\noindent\textbf{Student.} A lamp makes radicals throughout a liquid that covers an organic film, and the film consumes every radical that touches it. Twice the light should give twice the flux. Why would the exponent be $3/4$?

\noindent\textbf{Lecturer.} Because radicals also destroy one another on the way. Let us fix the premises first.
\begin{enumerate}
\item The surface is flat, and $x$ measures distance from it into the liquid. The radical concentration $c(x)$, a number per volume, is steady and depends on $x$ alone.
\item The lamp generates radicals at the same rate $P$, per volume and time, everywhere in the liquid.
\item Radicals move by Fickian diffusion with constant coefficient $D$. The liquid is at rest.
\item In solution they disappear by pairwise recombination. The rate of recombination events per volume is $kc^2$.
\item The surface absorbs perfectly, so $c(0)=0$.
\item The liquid is at first taken as infinitely deep, and $c$ tends to a finite constant $c_\infty$ as $x\to\infty$.
\end{enumerate}
The flux $J$ counts radicals reaching the surface per area and time, positive towards the surface.

\noindent\textbf{Student.} Then the loss term in the balance is $kc^2$.

\noindent\textbf{Lecturer.} That counts events. Each event removes two radicals, so the radical loss is $2kc^2$. Fick's law gives a flux $-D\,dc/dx$ in the direction of increasing $x$. Diffusion therefore supplies $D\,d^2c/dx^2$ per volume, and the steady balance is
\begin{equation}
D\frac{d^2c}{dx^2}+P-2kc^2=0. \label{balance}
\end{equation}
At the surface the flux in the direction of decreasing $x$ is
\begin{equation}
J=D\left.\frac{dc}{dx}\right|_{x=0}. \label{flux}
\end{equation}

\noindent\textbf{Student.} What fixes $c_\infty$? You have said merely that it is finite.

\noindent\textbf{Lecturer.} By (\ref{balance}), $d^2c/dx^2$ tends to the constant $(2kc_\infty^2-P)/D$. If that constant were not zero, $c$ would grow in magnitude like $x^2$ and could not approach a finite limit. Hence
\begin{equation}
2kc_\infty^2=P,\qquad c_\infty=\sqrt{\frac{P}{2k}}. \label{bulk}
\end{equation}

\noindent\textbf{Student.} You will also want the slope to vanish far away. A function can have a limit while its slope keeps wiggling.

\noindent\textbf{Lecturer.} Here it cannot. Take a fixed length $b$. Taylor's theorem gives
\begin{equation}
c(x+b)-c(x)=b\,c'(x)+\frac{b^2}{2}c''(y)
\end{equation}
for some $y$ between $x$ and $x+b$. As $x\to\infty$ the left side tends to zero, because both concentrations tend to $c_\infty$. The last term tends to zero too, as we have just shown. So $c'(x)\to0$.

\noindent\textbf{Student.} Equation (\ref{balance}) is nonlinear. Do we have to solve it to get the flux?

\noindent\textbf{Lecturer.} The flux needs the slope at one point, and one integration gives it. Multiply (\ref{balance}) by $dc/dx$. By the chain rule,
\begin{equation}
\frac{d}{dx}\left[\frac{D}{2}\left(\frac{dc}{dx}\right)^2+Pc-\frac{2k}{3}c^3\right]=0. \label{first}
\end{equation}
The bracket therefore has the same value at the surface as far away. At the surface $c=0$, and the bracket is $Dc'(0)^2/2=J^2/(2D)$. Far away the slope is zero and $c=c_\infty$. Equating the two values gives
\begin{equation}
\frac{J^2}{2D}=Pc_\infty-\frac{2k}{3}c_\infty^3.
\end{equation}
By (\ref{bulk}), $2kc_\infty^3=Pc_\infty$. The right side is then $Pc_\infty-Pc_\infty/3=2Pc_\infty/3$, so
\begin{equation}
J^2=\frac{4}{3}DPc_\infty.
\end{equation}

\noindent\textbf{Student.} A square has two roots.

\noindent\textbf{Lecturer.} The concentration is zero at the surface and cannot be negative beside it, so $c'(0)\ge0$. That selects the positive root:
\begin{equation}
J=\left(\frac{4}{3}DPc_\infty\right)^{1/2}
=\left(\frac{4D}{3}\right)^{1/2}\frac{P^{3/4}}{(2k)^{1/4}}. \label{law}
\end{equation}
The second form follows by inserting $c_\infty=(P/2k)^{1/2}$. At fixed $D$ and $k$, $J$ is proportional to $P^{3/4}$.

\noindent\textbf{Student.} I could argue for another exponent. The flux is $D$ times the bulk concentration over some layer thickness, and $c_\infty$ goes as $P^{1/2}$.

\noindent\textbf{Lecturer.} That argument holds the thickness fixed, whereas recombination sets it. Define the recombination length
\begin{equation}
\ell=\sqrt{\frac{Dc_\infty}{P}}=\sqrt{\frac{D}{2kc_\infty}}. \label{length}
\end{equation}
Since $c_\infty\propto P^{1/2}$, we have $\ell\propto P^{-1/4}$. Equation (\ref{law}) can be written in two ways:
\begin{equation}
J=\frac{2}{\sqrt3}\,\frac{Dc_\infty}{\ell}=\frac{2}{\sqrt3}\,P\ell. \label{two}
\end{equation}
The first form corrects your exponent $1/2$ upwards by $1/4$. The second corrects your original exponent $1$ downwards by $1/4$. Both give $3/4$.

\noindent\textbf{Student.} Your integration assumed that a profile with these properties exists. Can you show me one?

\noindent\textbf{Lecturer.} Put $u=c/c_\infty$ and $\xi=x/\ell$. Dividing (\ref{balance}) by $P$ turns it into
\begin{equation}
\frac{d^2u}{d\xi^2}=u^2-1. \label{scaled}
\end{equation}
Try
\begin{equation}
u=3T^2-2,\qquad T=\tanh\left(\frac{\xi}{\sqrt2}+a\right),\qquad \tanh a=\sqrt{\frac23}. \label{profile}
\end{equation}
Since $dT/d\xi=(1-T^2)/\sqrt2$, the derivatives are
\begin{equation}
\frac{du}{d\xi}=3\sqrt2\,T(1-T^2),\qquad
\frac{d^2u}{d\xi^2}=3(1-T^2)(1-3T^2)=9T^4-12T^2+3.
\end{equation}
The last expression equals $(3T^2-2)^2-1=u^2-1$, as required. At $\xi=0$ we have $T^2=2/3$, hence $u=0$. As $\xi\to\infty$, $T\to1$ and $u\to1$. Between these ends $T$ rises, so $u$ is nowhere negative. The slope at the surface is
\begin{equation}
\left.\frac{du}{d\xi}\right|_{0}=3\sqrt2\,\sqrt{\frac23}\,\frac13=\frac{2}{\sqrt3}.
\end{equation}
Multiplying by $Dc_\infty/\ell$ returns (\ref{two}).

\noindent\textbf{Student.} Now I object to the infinite depth. Under a weak lamp $\ell$ grows. Sooner or later it exceeds the depth of any real liquid layer.

\noindent\textbf{Lecturer.} Then replace the sixth premise. Let the liquid have depth $H$, and let no radicals cross its upper boundary, so $c'(H)=0$. Write $J_H$ for the flux in this layer and keep $J$ for (\ref{law}). The quantities $c_\infty$ and $\ell$ keep their definitions through $P$, $k$ and $D$. Let $h=H/\ell$ and let $w=u(h)$ be the scaled concentration at the top. Equation (\ref{first}) still holds. Comparing its bracket at the surface and at the top gives
\begin{equation}
J_H^2=2DPc_\infty\left(w-\frac{w^3}{3}\right).
\end{equation}
Division by $J^2=4DPc_\infty/3$ yields
\begin{equation}
\left(\frac{J_H}{J}\right)^2=\frac32w-\frac12w^3=1-\frac12(1-w)^2(2+w). \label{ratio}
\end{equation}
Since $w\ge0$, the ratio is at most one.

\noindent\textbf{Student.} That helps if you know $w$.

\noindent\textbf{Lecturer.} A bound is enough. First, $u$ nowhere exceeds one. Suppose its largest value did. It would not lie at the surface, where $u=0$. At the point of the maximum, (\ref{scaled}) would give $u''>0$. An interior maximum forbids this. At the top, $u'=0$ together with $u''>0$ would make $u$ larger just below, which is again a contradiction.

Next put $v=1-u$, so that $0\le v\le1$. From (\ref{scaled}),
\begin{equation}
v''=1-u^2=(1+u)v\ge v,\qquad v(0)=1,\qquad v'(h)=0.
\end{equation}
Compare $v$ with
\begin{equation}
g(\xi)=\frac{\cosh(h-\xi)}{\cosh h},\qquad g''=g,\qquad g(0)=1,\qquad g'(h)=0.
\end{equation}
The difference $q=v-g$ satisfies $q''\ge q$, $q(0)=0$ and $q'(h)=0$. If $q$ had a positive maximum, $q''$ would be positive there, and the argument used for $u$ excludes that. Hence $v\le g$, and at the top
\begin{equation}
1-w\le\frac{1}{\cosh h}. \label{top}
\end{equation}
With $2+w\le3$, equations (\ref{ratio}) and (\ref{top}) give
\begin{equation}
1-\frac{3}{2\cosh^2h}\le\left(\frac{J_H}{J}\right)^2\le1. \label{bound}
\end{equation}
As $h\to\infty$ the two sides meet, and the infinite-depth law is recovered.

\noindent\textbf{Student.} And if I keep dimming the lamp at fixed depth?

\noindent\textbf{Lecturer.} Integrate (\ref{balance}) from the surface to the top:
\begin{equation}
J_H=PH-2k\int_0^Hc^2\,dx\le PH. \label{supply}
\end{equation}
The surface cannot receive more than the layer produces. Law (\ref{law}) would demand more than this when $2P\ell/\sqrt3>PH$, that is, when $h<2/\sqrt3$. From (\ref{bulk}) and (\ref{length}), $h^4=2kPH^4/D^2$. Setting $h^4=16/9$ gives the generation rate
\begin{equation}
P_*=\frac{8D^2}{9kH^4}. \label{dim}
\end{equation}
Below $P_*$ the three-quarter-power law contradicts the radical supply. So a long recombination length is admissible as long as the liquid is deep compared with it, and (\ref{bound}) measures how deep is deep enough.

\noindent\textbf{Student.} Give me numbers for a weak lamp, then.

\noindent\textbf{Lecturer.} Take a model liquid layer of depth 100 $\mu$m over an organic film, with a weak lamp that generates 10¹² radicals per cm$^3$ and second. Let the assumed diffusion coefficient be 10⁻⁵ cm$^2$/s and the assumed recombination coefficient $k$ be 10⁻¹¹ cm$^3$/s. The results belong to this model.

Equation (\ref{bulk}) gives $c_\infty=$ 2.24 × 10¹¹ cm$^{-3}$. Equation (\ref{length}) gives $\ell=$ 15.0 $\mu$m, so $h=$ 6.69. From (\ref{law}),
\begin{center}
$J=$ 1.73 × 10⁹ radicals per cm$^2$ and second.
\end{center}

\noindent\textbf{Student.} And the finite depth?

\noindent\textbf{Lecturer.} By (\ref{bound}), the flux in the layer falls below this value by a fraction of at most 4.7 × 10⁻⁶. Now dim the lamp to one sixteenth. The recombination length doubles to 29.9 $\mu$m, and (\ref{law}) gives one eighth of the flux, 2.16 × 10⁸ per cm$^2$ and second. The depth is now 3.34 recombination lengths, and the greatest possible fractional shortfall has risen to 0.0037. The rate $P_*$ from (\ref{dim}) is 8.89 × 10⁸ per cm$^3$ and second, which lies below both lamp settings.

The plot below shows the three-quarter-power law, the supply limit $PH$ and the lower bound on $J_H$ from (\ref{bound}) against the generation rate, with $H=$ 100 $\mu$m, $D=$ 10⁻⁵ cm$^2$/s and $k=$ 10⁻¹¹ cm$^3$/s held fixed. The flux $J_H$ lies above the lower bound and below both other lines, which cross at $P_*$. Towards brighter lamps the lower bound closes on the three-quarter-power law, while below $P_*$ the supply limit drops beneath that law.

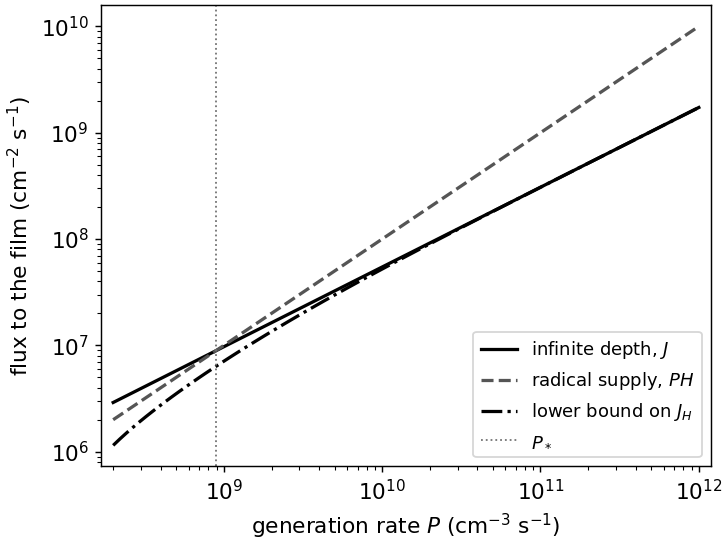

\noindent\textbf{Student.} So one sixteenth of the light leaves me one eighth of the radicals at the film, to within that shortfall.

\noindent\textbf{Lecturer.} Yes. The dimmer lamp makes fewer radicals in each volume, but the surface collects them from a layer twice as thick: $\frac{1}{16}\times2=\frac18$.